# One good test of a gap formula

**Claim: "At this field strength the simple formula matches the exact gap to within 0.1%, so it is that accurate for any field of the same strength."**

The system is a model atom with one p electron. Spin-orbit coupling splits its levels into p₁/₂ and, higher by $3\zeta/2$, p₃/₂. An electric field from the surroundings then splits p₃/₂ into two doublets. For a weak field their gap is $\sqrt{2/3}\,|q|$, where $|q|^2$ is the sum of the squares of the three p-orbital energies that the field alone would produce, measured from their mean. The figure compares this formula with the exact gap of the model for three arrangements of those orbital energies, the "field levels".

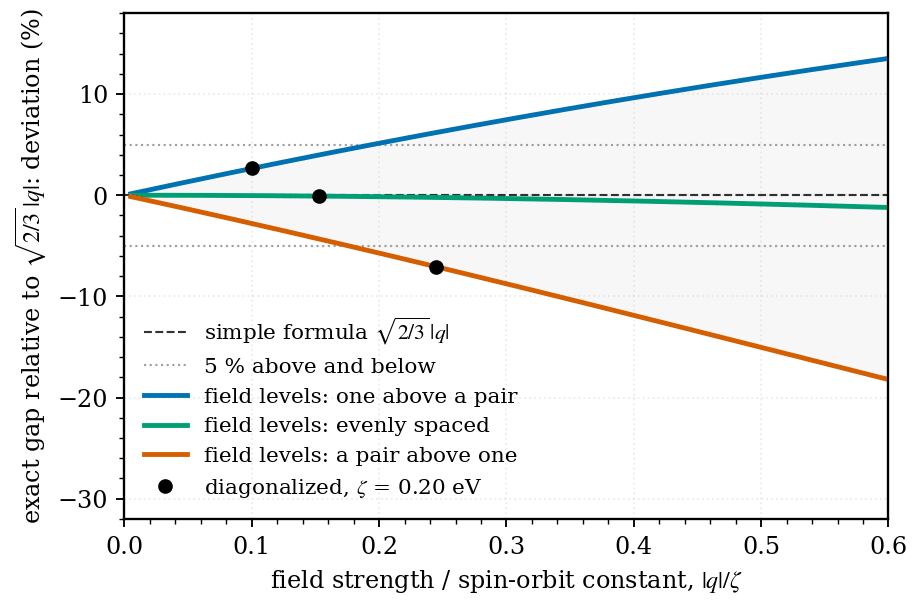

**The part that limits the claim**

The test behind the claim is the middle black dot, which sits almost on the dashed zero line. Keep its horizontal position and move straight up to the blue curve, then straight down to the orange one. The field strength has not changed at all, only the spacing of the field levels. Yet each of these two distances is dozens of times the error at the dot. The agreement there is real, but it belongs to a field whose levels are almost evenly spaced.

**Why the spacing matters**

The simple formula treats p₃/₂ as if p₁/₂ were not there. In fact the field mixes the two, and mixing with a lower level pushes a doublet up.

On the blue and orange curves two field levels coincide, so the field is symmetric about an axis. The p₃/₂ doublet with $m_j=\pm 3/2$ along that axis has no partner in p₁/₂ and is not pushed. The doublet with $m_j=\pm 1/2$ has one, and moves up. What this does to the gap depends on which doublet is on top:

- **One level above a pair (blue):** the pushed doublet is already the upper one, so the gap widens.
- **A pair above one level (orange):** the pushed doublet is the lower one, so the gap narrows.
- **Evenly spaced levels (green):** to leading order both doublets are pushed up equally, and the gap hardly notices.

So the green curve stays flat because two shifts cancel, not because the shifts are absent.

**Where the formula is good enough**

Suppose an error of 5% is acceptable. The dotted lines mark that limit, and the grey band between the blue and orange curves covers every possible spacing of the field levels. The safe range therefore ends where the first edge of the band meets a dotted line. That edge is the orange one, and it gives

$$|q| \lesssim 0.17\,\zeta \quad\text{(5\%, any spacing)}.$$

With $\zeta = 0.20$ eV, the round value used for the dots, this means $|q|$ up to about $0.17 \times 0.20 = 0.034$ eV. The dot on the orange curve lies beyond this range, and its error is indeed larger than 5%.

For another tolerance, use the fact that the orange curve is nearly straight. It reaches about −18% at $|q|/\zeta = 0.6$, so the largest error is roughly

$$\frac{18\%}{0.6}\times\frac{|q|}{\zeta} = 30\%\times\frac{|q|}{\zeta}.$$

An error of at most 3% thus allows $|q|$ up to about $0.1\,\zeta$.

If the field levels are known to be evenly spaced, the range is much wider: follow the green curve to the right-hand edge and the formula is still only about 1% off. The claim can then be restated: a match within 0.1% at one field vouches for that strength *and* that spacing. For a field of unknown spacing, the edges of the band set the accuracy.